When electronic levels are smeared to help a calculation converge, some schemes fill a level beyond 1, where 1 means full. This diagram shows that side effect for the top of the valence band in a model insulating chain, with first-order Methfessel-Paxton smearing of width $\sigma$ and 48 $k$ points. Height gives energy, and bar length gives missing or surplus occupation. The electron count ties the two together.

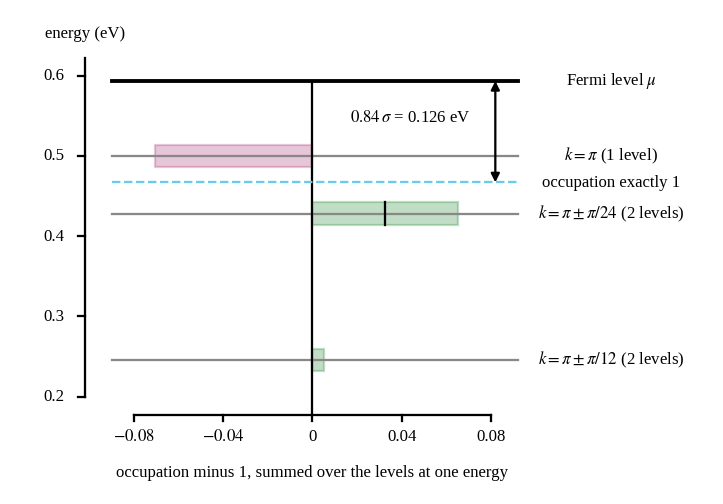

**Start with the vertical distances.** A level's occupation depends only on how far it lies below the Fermi level $\mu$, measured in units of $\sigma$. The arrow gives the scale: $\sigma = 0.126/0.84 = 0.15$ eV. It also marks the depth at which a level is exactly full. The level at $k=\pi$ is only about 0.09 eV below $\mu$, less than the arrow's length, so it is underfilled. The levels below the dashed line are overfilled.

**Then add the horizontal lengths.** Each bar already sums the levels at its energy; the tick inside the larger green bar marks one level's share. All $k$ points count equally, so you can lay the two green bars end to end and compare them with the pink one. What does the match tell you about the total charge?

**Now let the bars fix the energy.** Imagine raising $\mu$, with the dashed line moving rigidly along. After about 0.03 eV the dashed line reaches $k=\pi$ and the pink bar vanishes. Green surplus remains, with nothing to cancel it, because the conduction band, starting at 1.5 eV, is still practically empty. The count is now too high, so this solution has to sit lower, with its dashed line beneath the top level.

A correct electron count therefore doesn't guarantee correct occupations. The $\mu$ drawn here is a spurious solution; the physical one lies near midgap, at 1.0 eV, where the count also balances but every bar would be too short to see. In an undoped insulator, check the individual bars as well as their sum.